Many expect a level pushed down by a higher one to shift by the squared coupling divided by the crystal-field splitting. Test this on one electron in pure $d$ orbitals at an octahedral site, with $e_g$ a height $\Delta$ above $t_{2g}$. Spin-orbit coupling $\zeta$ alone puts a $t_{2g}$ quartet at $-\zeta/2$; mixing with $e_g$ lowers it by a further $\delta$. Exactly, $\delta$ times the distance from the final quartet to the unshifted $e_g$ level equals $3\zeta^2/2$. Solutions lie on the black curve.

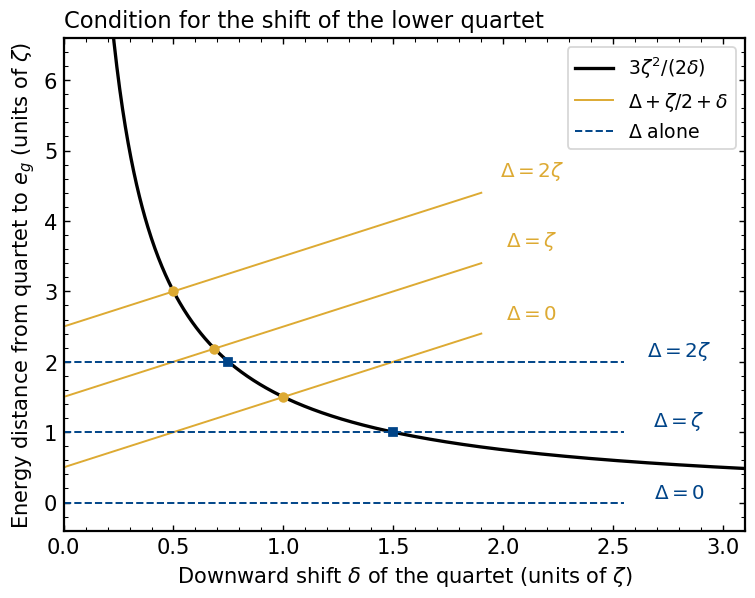

**For $\Delta=2\zeta$, how good is the usual estimate?**
Compare the upper blue square with the uppermost yellow circle: the estimate is half as large again as the true shift.

**What causes the excess?**
The uppermost yellow line starts at 2.5, since the quartet already sits $\zeta/2$ down. Holding that distance fixed gives $\delta=1.5/2.5=0.6\,\zeta$, still too large. The line's slope supplies the rest: as the quartet sinks, its distance from $e_g$ grows.

**Does the shift diverge at $\Delta=0$?**
The lowest dashed line never meets the black curve, but the lowest yellow line does. Add the $\zeta/2$ already present to the $\delta$ read there: the quartet lies $3\zeta/2$ down, exactly the free-ion $J=\tfrac32$ level.